# Smooth particle-mesh Ewald: the Euler spline factor in a quartz cell

## Problem

A periodic cell has edge vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$ of lengths $a,a,c$. The angle between $\mathbf a_1$ and $\mathbf a_2$ is $2\pi/3$, and $\mathbf a_3$ is perpendicular to both. The lengths are those of α-quartz, $a$ = 4.9137 Å and $c$ = 5.4047 Å (compiled values at 298 K, Sutter 2016).

The cell holds three point charges in vacuum at $\mathbf r_j=\sum_\alpha s_{j\alpha}\mathbf a_\alpha$. Their values, in units of the elementary charge $q_e$, and their positions are assumed, so the energies below belong to this model and not to quartz.

| $j$ | $q_j/q_e$ | $s_{j1}$ | $s_{j2}$ | $s_{j3}$ |
|---|---|---|---|---|
| 1 | 2 | 0.45 | 0.50 | 0.30 |
| 2 | −1 | 0.40 | 0.75 | 0.45 |
| 3 | −1 | 0.25 | 0.25 | 0.10 |

Define reciprocal vectors by $\mathbf a_\alpha\cdot\mathbf a^*_\gamma=\delta_{\alpha\gamma}$, and put $\mathbf m=\sum_\alpha m_\alpha\mathbf a^*_\alpha$ with integer $m_\alpha$ and $\mathbf k=2\pi\mathbf m$. For a neutral cell of volume $V$ with conducting boundary conditions, the part $\operatorname{erf}(\beta r)/r$ of the Coulomb interaction gives the reciprocal Ewald energy, in SI units,

$$E=\frac1{2V}\sum_{\mathbf m\ne0}\phi(\mathbf k)\,|S(\mathbf m)|^2,\qquad \phi(\mathbf k)=\frac{e^{-k^2/4\beta^2}}{\varepsilon_0k^2},\qquad S(\mathbf m)=\sum_jq_je^{2\pi i\,\mathbf m\cdot\mathbf r_j}.\tag{1}$$

Take an assumed splitting parameter $\beta$ = 0.4 Å⁻¹, a mesh of $K$ = 5 points along each edge and B-splines of order $n=4$. Restrict all energy sums to $|m_\alpha|\le2$, which counts each nonzero Fourier mode of the mesh once.

1. Derive the mesh approximation to (1) for a general triclinic cell and even $n$, and write it in particle–particle particle–mesh (P3M) form.
2. Evaluate the term $(m_1,m_2,m_3)=(1,-1,1)$.
3. Compare the mesh energy with (1), with and without the spline factor.

## Result

Let $M_1$ equal 1 on $[0,1)$ and 0 elsewhere, and let $M_n$ be the convolution of $n$ such functions. For even $n\ge2$, $|m|<K/2$ and $\theta=2\pi m/K$, the Euler exponential spline

$$e^{i\theta u}\approx b(m)\sum_{p\in\mathbb Z}M_n(u-p)\,e^{i\theta p},\qquad b(m)=\frac{e^{i(n-1)\theta}}{\sum_{p=0}^{n-2}M_n(p+1)\,e^{i\theta p}}\tag{2}$$

agrees with the exponential at every integer $u$. With $u_{j\alpha}=Ks_{j\alpha}$, define the mesh charge at the points $0\le p_\alpha\le K-1$ and its discrete Fourier transform:

$$Q(\mathbf p)=\sum_jq_j\prod_{\alpha=1}^3\sum_{\nu\in\mathbb Z}M_n(u_{j\alpha}-p_\alpha-\nu K),\qquad F(\mathbf m)=\sum_{\mathbf p}Q(\mathbf p)\,e^{2\pi i\sum_\alpha m_\alpha p_\alpha/K}.$$

The smooth particle-mesh Ewald energy is

$$\tilde E=\frac1{4\pi\varepsilon_0}\,\frac1{2\pi V}\sum_{\mathbf m\ne0}\frac{e^{-\pi^2|\mathbf m|^2/\beta^2}}{|\mathbf m|^2}\,B(\mathbf m)\,|F(\mathbf m)|^2,\qquad B=|b(m_1)b(m_2)b(m_3)|^2.\tag{3}$$

It equals the P3M mesh energy $(2V)^{-1}\sum_{\mathbf m\ne0}G|F|^2$ with the influence function

$$G(\mathbf k)=\frac{\phi(\mathbf k)}{\big[\sum_{\mathbf l\in\mathbb Z^3}U(\mathbf k_{\mathbf l})\big]^2},\qquad U(\mathbf k)=\prod_\alpha\operatorname{sinc}^n\frac{\mathbf k\cdot\mathbf a_\alpha}{2K},\tag{4}$$

where $\mathbf k_{\mathbf l}=\mathbf k+2\pi K\sum_\alpha l_\alpha\mathbf a^*_\alpha$ and $\operatorname{sinc}x=(\sin x)/x$.

For the model cell, $\tilde E$ = 430.4 meV and $E$ = 441.4 meV. Setting $B=1$ gives 225.1 meV.

## Solution

### Reduction to one dimension

The definition of the reciprocal vectors gives $\mathbf m\cdot\mathbf r_j=\sum_\alpha m_\alpha u_{j\alpha}/K$, whatever the cell angles. Each exponential in $S$ is therefore a product of three factors of the form $e^{i\theta u}$.

### The factor b

Write $\sigma(u)=\sum_pM_n(u-p)e^{i\theta p}$. The spline $M_n$ vanishes outside $(0,n)$ and obeys $M_n(x)=M_n(n-x)$. At integer $u$, substituting first $r=u-p$ and then $r=n-1-p'$ gives

$$\sigma(u)=e^{i\theta u}\sum_{r=1}^{n-1}M_n(r)e^{-i\theta r}=e^{i\theta u}\,e^{-i(n-1)\theta}\sum_{p'=0}^{n-2}M_n(p'+1)e^{i\theta p'}.$$

The multiplier of $e^{i\theta u}$ is the same at all integers. Its reciprocal is the factor $b$ in (2).

### The mesh energy

Insert (2) into $S$ along each axis. Because $e^{i\theta p}$ has period $K$ in $p$, spline weights whose indices differ by multiples of $K$ can be collected. They form $Q$, so

$$S(\mathbf m)\approx\tilde S(\mathbf m)=b(m_1)b(m_2)b(m_3)\,F(\mathbf m).$$

Putting $\tilde S$ and $k^2=4\pi^2|\mathbf m|^2$ into (1) gives (3).

### The P3M form

By the convolution theorem,

$$\hat M_n(\theta)=\int M_n(x)e^{-i\theta x}\,dx=e^{-in\theta/2}\operatorname{sinc}^n(\theta/2).$$

The function $e^{-i\theta u}\sigma(u)=\sum_pM_n(u-p)e^{-i\theta(u-p)}$ is continuous and has period 1. Its Fourier coefficients are $\hat M_n(\theta+2\pi l)$, and they are absolutely summable for $n\ge2$. For even $n$ the phase $e^{-i\pi nl}$ equals 1, so

$$\sigma(u)=e^{-in\theta/2}\sum_lU_l\,e^{i(\theta+2\pi l)u},\qquad U_l=\operatorname{sinc}^n(\theta/2+\pi l).$$

Since $\sigma(0)=1/b$,

$$b=\frac{e^{in\theta/2}}{\sum_lU_l}.\tag{5}$$

All $U_l$ are non-negative, and $U_0>0$ for $|\theta|<\pi$, so $b$ is finite. The product of three such sums is $\sum_{\mathbf l}U(\mathbf k_{\mathbf l})$, because $\mathbf k_{\mathbf l}\cdot\mathbf a_\alpha=2\pi(m_\alpha+Kl_\alpha)$. Hence $\phi B=G$, which is (4). Assigning charge with the centred spline $M_n(x+n/2)$, whose transform is $\operatorname{sinc}^n(\theta/2)$, shifts $Q$ by $n/2$ mesh points along each axis and leaves $|F|$ unchanged.

### An error bound

Equation (5) turns the interpolant into a weighted mean of the wanted wave and its aliases:

$$b\,\sigma(u)=\sum_lw_l\,e^{i(\theta+2\pi l)u},\qquad w_l=\frac{U_l}{\sum_{l'}U_{l'}}\ge0,\qquad\sum_lw_l=1.$$

In three dimensions the wanted wave has weight $W=\prod_\alpha w_0(m_\alpha)$. It falls short by $1-W$, and the aliases add at most $1-W$ in modulus. Thus

$$|\tilde S-S|\le2(1-W)\sum_j|q_j|.\tag{6}$$

For $m\ne0$, $U_l/U_0=[m/(m+lK)]^n$, so $1-w_0$ approaches $2\zeta(n)(m/K)^n$ as $m/K\to0$, with $\zeta$ the Riemann zeta function. At fixed $\mathbf m$ the bound therefore falls as $K^{-n}$ for large $K$.

### The term (1, −1, 1)

The determinant and inverse of the matrix $\mathbf a_\alpha\cdot\mathbf a_\gamma$ give

$$V=\frac{\sqrt3}{2}a^2c,\qquad|\mathbf m|^2=\frac{4(m_1^2+m_1m_2+m_2^2)}{3a^2}+\frac{m_3^2}{c^2}.$$

Here $V$ = 113.01 Å³ and $|\mathbf m|^2$ = 0.08946 Å⁻².

For $n=4$ and $0\le t\le1$, the convolution gives

$$M_4(t)=\frac{t^3}{6},\qquad M_4(t+1)=\frac{1+3t+3t^2-3t^3}{6},$$

$$M_4(t+2)=\frac{4-6t^2+3t^3}{6},\qquad M_4(t+3)=\frac{(1-t)^3}{6}.$$

The values at 1, 2 and 3 are $1/6$, $2/3$ and $1/6$, so (2) becomes

$$b(m)=\frac{3e^{2i\theta}}{2+\cos\theta}.\tag{7}$$

For $m=\pm1$, $\theta=\pm2\pi/5$ and $|b|$ = 1.2993. The term in question has $b(1)b(-1)b(1)=|b|^3e^{4\pi i/5}$ and $B=|b|^6$ = 4.810.

Along the first axis, charge 1 has $u$ = 2.25. Its weights at $p=-1,0,1,2$ are 0.0703, 0.6120, 0.3151 and 0.0026, with $p=-1$ stored at mesh point 4. These give the first row of the table. Treating every charge and axis in the same way gives $F$.

| Quantity | Real part | Imaginary part |
|---|---|---|
| $b\,\sigma(u)$, charge 1, axis 1 | -0.9452 | 0.3104 |
| $e^{i\theta u}$, charge 1, axis 1 | -0.9511 | 0.3090 |
| $F/q_e$ | 0.8013 | 0.1316 |
| $\tilde S/q_e$ | -1.5914 | 0.7994 |
| $S/q_e$ | -1.6180 | 0.8244 |

The error is $|\tilde S-S|$ = 0.0365 $q_e$. With $w_0=|b|\operatorname{sinc}^4(\pi/5)$ = 0.99506 and $W=w_0^3$, it lies within the bound (6) of 0.118 $q_e$.

The prefactor of (3), with charges counted in units of $q_e$, is $q_e^2/(8\pi^2\varepsilon_0V)$ = 20.28 meV Å⁻². The weight is $e^{-\pi^2|\mathbf m|^2/\beta^2}/|\mathbf m|^2$ = 0.04486 Å². Multiplying these by $B$ and $|F/q_e|^2$, the term contributes

20.28 meV Å⁻² × 0.04486 Å² × 4.810 × 0.6594 = 2.89 meV.

The corresponding term of (1) is 3.00 meV.

### The whole sum

The charges are real, so $\mathbf m$ and $-\mathbf m$ contribute equally. Summing over $m_1$ and $m_2$ in each plane of constant $m_3$ gives:

| Planes | Ewald sum (1), meV | Mesh sum (3), meV | Mesh sum with $B=1$, meV |
|---|---|---|---|
| $m_3=0$ | 204.60 | 201.04 | 106.11 |
| $m_3=\pm1$ | 236.06 | 229.09 | 118.90 |
| $m_3=\pm2$ | 0.70 | 0.29 | 0.04 |
| Total | 441.36 | 430.42 | 225.05 |

The mesh energy lies 2.5 % below the Ewald sum. Both sums run over the same vectors, so this difference is the interpolation error of (2). By (7), $B\ge1$, and omitting it cannot raise any term. The total with $B=1$ lies 49 % below the Ewald sum, an error more than ten times as large.

Setting $B=1$ amounts to keeping only the phase of $b$ in the interpolation (2), whose real part is plotted along one cell edge for $m=1$, $n=4$ and $K$ = 5. With the full factor, $b\sigma(u)$ meets the exact wave at every mesh point and stays within 0.0099 of it in between. Without the modulus $|b|$, the amplitude at the mesh points drops to $1/|b|$ = 0.770, so each axis with $m_\alpha=\pm1$ multiplies the energy of a term by 0.592.

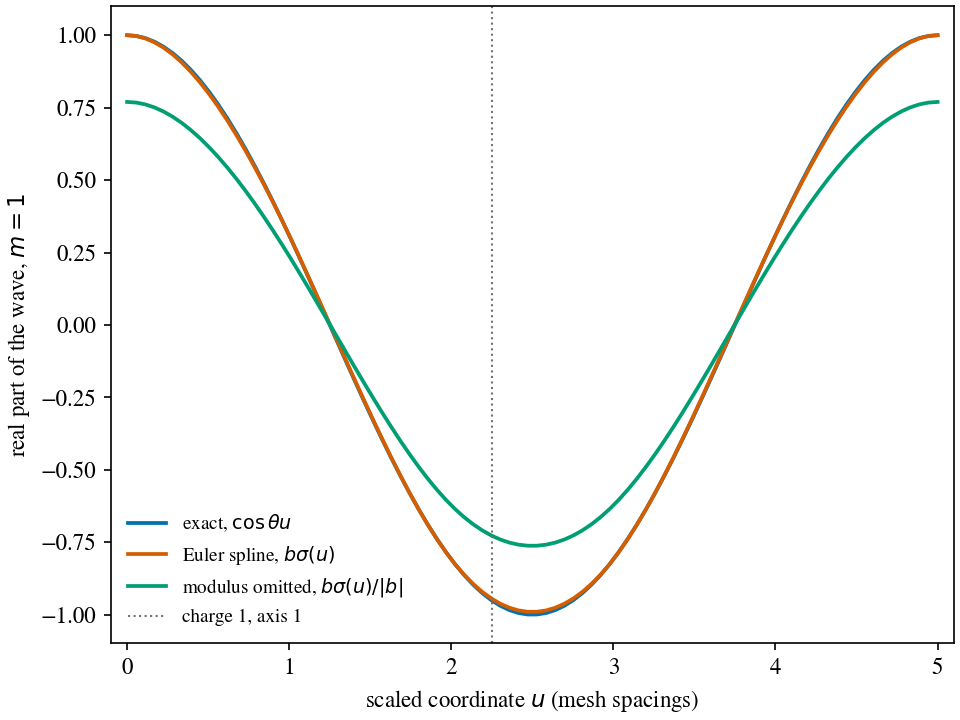

